SPUTTERING BY A MOLECULAR ION: ADDITIVE YIELD IN THE LINEAR REGIME
Problems with full solutions

CONVENTIONS AND PREMISES

E is the kinetic energy of the molecular ion at the surface, in the rest frame of the target. M is its mass, and its atoms are numbered i = 1, 2, …, n with masses mᵢ. Incidence is normal.

Yᵢ(ε) is the mean number of target atoms ejected by one atom of kind i that arrives alone with kinetic energy ε. Yₘₒₗ(E) is the mean number ejected by one molecular ion. Silicon and oxygen atoms are counted together. Projectile atoms that come back out are not counted.

Premise A. The molecule breaks on impact, and each of its atoms starts into the target with the velocity the molecule had. The work of breaking the bonds, the internal motion of the molecule and the energy tied to its charge are set to zero.

Premise B. Cascades are linear and independent: a moving atom collides with target atoms at rest, never with another moving atom, and no cascade alters the target for another one.

Premise C. Target atoms leave through collisions alone. Chemical reactions and the build-up of carbon or fluorine in the target are excluded.

PROBLEM 1. Energy carried by each atom [3 marks]

(a) Find the kinetic energy Eᵢ of atom i just after break-up.
(b) Evaluate it for CF₃⁺ at E = 3000 eV, with m(C) = 12.011 amu and m(F) = 18.998 amu.
(c) Show that an equal split of the energy among the four atoms contradicts premise A.

Solution

(a) Let v be the speed of the molecule, so that E = Mv²/2. By premise A atom i has the same speed v, and therefore

Eᵢ = mᵢv²/2 = E mᵢ/M.

Since Σᵢ mᵢ = M, the energies add up to E.

(b) Let i = 1 be carbon and i = 2, 3, 4 the fluorine atoms. The molecular mass is M = m₁ + 3m₂ = 69.005 amu, and the common speed is v = √(2E/M) = 9.16 × 10⁴ m/s. Then

E₁ = 522.2 eV for carbon,
E₂ = E₃ = E₄ = 825.9 eV for each fluorine atom.

(c) With the energy E/4 on every atom, the speeds would be √(E/(2mᵢ)). Carbon would then be faster than fluorine by the factor √(m₂/m₁) = 1.26. Premise A demands the factor 1, so the energy is divided in proportion to mass.

PROBLEM 2. The cascade behind one recoil [5 marks]

Model the target as a random medium of equal atoms. Recoils scatter from atoms at rest as hard spheres and lose no energy between collisions. In such a collision, an atom of energy T transfers an energy T′ that is uniformly distributed between 0 and T.

A flight is the straight path of a moving atom from one collision to the next. Let h(T,w) dw be the mean number of flights with energy between w and w + dw in the cascade of a recoil that starts with energy T > w. The recoil's own first flight is left out of h. Find h.

Solution

The first collision leaves two moving atoms, with energies T′ and T − T′. Each of these energies has the probability density 1/T on the interval from 0 to T. The two atoms contribute in two ways.

First, each of them begins a flight. The density of these flights at energy w is 2/T.

Second, each of them starts a cascade of its own. By premise B these cascades add, and those that start above w contribute (2/T) ∫ h(T′,w) dT′, with T′ running from w to T.

Together,

h(T,w) = (2/T) [1 + ∫ h(T′,w) dT′], T′ from w to T.

Multiply by T and differentiate with respect to T:

h + T ∂h/∂T = 2h, hence ∂h/∂T = h/T.

The solution is h = cT, where c may depend on w. At T = w the integral vanishes and the equation gives h = 2/w, so c = 2/w². The result is

h(T,w) = 2T/w².

At fixed w the number of flights is proportional to the energy T that feeds the cascade.

PROBLEM 3. Atoms that leave through the surface [6 marks]

Recoils of energy T start with a density of ν per unit depth. Near the surface this density is uniform. All flights, first flights included, are isotropic and have the mean length λ at every energy. The surface is treated as a plane inside the same medium. An atom of energy w that reaches it at angle θ to the outward normal leaves if w cos²θ > U, where U is the surface binding energy. Find the mean number of ejected atoms.

Solution

Step 1: flights of one energy. Let q flights of energy w start per unit depth. Write μ = cos θ. A fraction dμ/2 of the flights has a direction cosine between μ and μ + dμ. A flight of length ℓ with μ > 0 crosses the plane if it starts less than ℓμ below it. Averaging over ℓ gives qλμ dμ/2 crossings. Escape requires μ > √(U/w), so the number of escaping atoms is

q ∫ (λμ/2) dμ = q (λ/4)(1 − U/w), μ from √(U/w) to 1,

for w > U, and zero for w ≤ U.

Step 2: sum over the cascade. For each recoil there is one first flight of energy T, and there are h(T,w) dw further flights. For T > U the number of ejected atoms is ν p(T), with

p(T) = (λ/4) { (1 − U/T) + ∫ (2T/w²)(1 − U/w) dw }, w from U to T.

The integral equals

2T [1/U − 1/T − (U/2)(1/U² − 1/T²)] = T/U − 2 + U/T.

Adding 1 − U/T leaves

p(T) = (λ/4)(T/U − 1).

This vanishes at T = U, as it must: a recoil of that energy can barely surmount the barrier, and then along the normal alone.

PROBLEM 4. Yield of a single atom [6 marks]

A projectile atom i of energy ε produces αᵢN dσᵢ recoils per unit depth at the surface with energies between T and T + dT. Here N is the number density of the target, αᵢ is a constant that accounts for the geometry of energy deposition, and the cross-section has the assumed power-law form

dσᵢ = Cᵢ ε^(−1/3) T^(−4/3) dT, 0 < T ≤ γᵢε.

The largest transferable fraction of the energy is γᵢ = 4mᵢmₜ/(mᵢ + mₜ)², where mₜ is the mass of a target atom. Find Yᵢ(ε).

Solution

The stopping cross-section is the energy-weighted integral

Sᵢ(ε) = ∫ T dσᵢ = (3/2) Cᵢ γᵢ^(2/3) ε^(1/3), T from 0 to γᵢε.

Define Dᵢ(ε) = αᵢN Sᵢ(ε), an energy per unit depth. It grows as ε^(1/3), so its value at one reference energy εᵣ fixes it:

Dᵢ(ε) = Dᵢ(εᵣ) (ε/εᵣ)^(1/3).

The yield sums p(T) over the recoils that can cause ejection:

Yᵢ(ε) = αᵢN ∫ p(T) dσᵢ, T from U to γᵢε.

With P = γᵢε and x = U/P, the integral that is needed is

∫ (T/U − 1) T^(−4/3) dT
= (3/(2U)) [P^(2/3) − U^(2/3)] + 3 [P^(−1/3) − U^(−1/3)]
= (3P^(2/3)/(2U)) [1 − 3x^(2/3) + 2x].

The prefactor 3P^(2/3)/2 is the one that appears in Sᵢ. Therefore

Yᵢ(ε) = (λ/(4U)) Dᵢ(ε) g(x), g(x) = 1 − 3x^(2/3) + 2x, x = U/(γᵢε) < 1.

For x ≥ 1 no recoil exceeds U, and Yᵢ = 0.

Check of the behaviour. g(1) = 0, so the yield is continuous at γᵢε = U. The derivative g′(x) = 2 − 2x^(−1/3) is negative for 0 < x < 1. A higher ε lowers x, which raises g, and it raises Dᵢ too. Above the threshold, the yield of each atom therefore increases with its energy.

PROBLEM 5. The additive law [6 marks]

(a) Derive Yₘₒₗ(E) from premises A, B and C without using the model of Problems 2 to 4.
(b) Apply the law to a molecule of n equal atoms with Y(ε) proportional to ε^p, where 0 < p < 1. Compare its yield with that of one such atom of the same total energy E.
(c) Show how the law fails if the yield contains a term quadratic in the deposited energy density and the cascades overlap completely.

Solution

(a) Let K be the number of target atoms ejected in one impact. By premises B and C each ejected atom belongs to the cascade of one atom of the molecule, so K = K₁ + K₂ + … + Kₙ. No cascade influences another, so the mean of Kᵢ is the mean for atom i arriving alone with the same velocity. By Problem 1 that atom has energy E mᵢ/M, so its mean is Yᵢ(E mᵢ/M). The mean of a sum is the sum of the means, and so

Yₘₒₗ(E) = Σᵢ Yᵢ(E mᵢ/M).

The sum runs over atoms, not over elements: an element that occurs three times contributes three equal terms.

(b) Each atom has energy E/n, so

Yₘₒₗ(E) = n Y(E/n) = n^(1−p) Y(E).

For n > 1 the factor n^(1−p) exceeds 1. A molecule can thus sputter more than a single atom of the same total energy although every cascade is linear. At equal velocities the ratio Yₘₒₗ(E)/Y(E/n) equals n.

(c) Let each atom deposit an energy density d in the same volume, and let the yield be ad + bd² for one atom, with constants a and b. The n overlapping cascades give the density nd and the yield a(nd) + b(nd)². The additive law would give n(ad + bd²). The difference is

b n² d² − b n d² = b n(n − 1) d².

It comes from pairs of different cascades. It vanishes for b = 0, which is the linear case, and for n = 1.

PROBLEM 6. CF₃⁺ on SiO₂ at 3000 eV [8 marks]

Treat the oxide as a medium of equal atoms with the mean mass mₜ = [m(Si) + 2m(O)]/3, using m(Si) = 28.085 amu and m(O) = 15.999 amu. The following parameters are assumed and define the model system:

surface binding energy U = 5 eV
mean flight length λ = 0.3 nm
D₁(εᵣ) = 40 eV/nm for carbon at εᵣ = 1000 eV
D₂(εᵣ) = 70 eV/nm for fluorine at the same εᵣ

(a) Find the yield per CF₃⁺ ion.
(b) Find the error made by giving every atom the full energy E.
(c) Express the yield in SiO₂ formula units, for silicon and oxygen leaving in the ratio 1:2.

Solution

(a) The mean target mass is mₜ = 20.03 amu. The energies of Problem 1 and the formulas of Problem 4 give:

Quantity | C atom | each F atom
energy Eᵢ (eV) | 522.2 | 825.9
transfer factor γᵢ | 0.9374 | 0.9993
x = U/(γᵢEᵢ) | 0.0102 | 0.00606
g(x) | 0.879 | 0.912
Dᵢ(Eᵢ) (eV/nm) | 32.2 | 65.7
yield Yᵢ(Eᵢ) | 0.425 | 0.899

Both values of x are below 1, so the formula for Yᵢ applies to all four atoms. The additive law for this molecule reads

Yₘₒₗ(E) = Y₁(E m₁/M) + 3 Y₂(E m₂/M).

Inserting the yields gives

Yₘₒₗ = 0.425 + 3 × 0.899 = 3.12 target atoms per ion.

The three fluorine atoms together supply 86.4 percent of this yield. The number belongs to the model with the assumed parameters above; the additive form follows from premises A, B and C.

(b) If every atom were given the energy E, the sum would be

Y₁(E) + 3Y₂(E) = 5.20 target atoms per ion.

This is 1.66 times the correct value. It is too large because each Yᵢ increases with energy, and the four atoms would carry 4E in place of E.

Giving every atom the full energy E yields more than sharing E in proportion to mass at every ion energy plotted, and the gap between the two sums widens as E grows. Both curves are for CF₃⁺ on the model oxide, with U = 5 eV, λ = 0.3 nm, and D₁(εᵣ) = 40 eV/nm and D₂(εᵣ) = 70 eV/nm at εᵣ = 1000 eV held fixed.

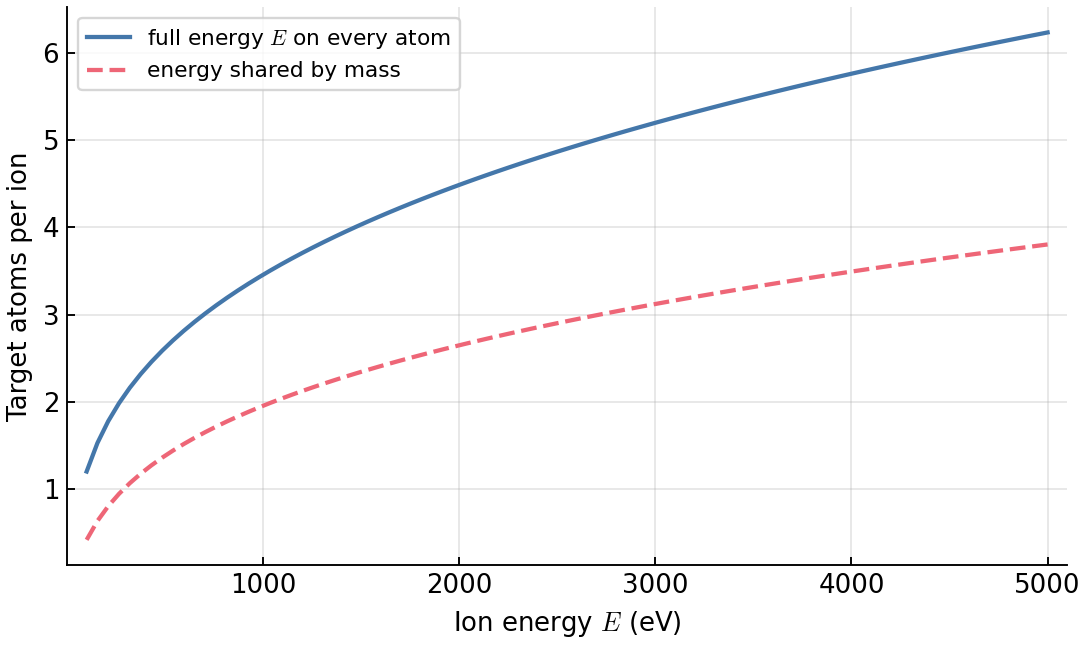

(c) One formula unit contains three atoms. For the stated ratio of silicon to oxygen, the yield is

Yₘₒₗ/3 = 1.04 SiO₂ units per ion.

Final answer: Yₘₒₗ(E) = Σᵢ Yᵢ(E mᵢ/M), and for the model system at 3000 eV this is 3.12 target atoms per CF₃⁺ ion.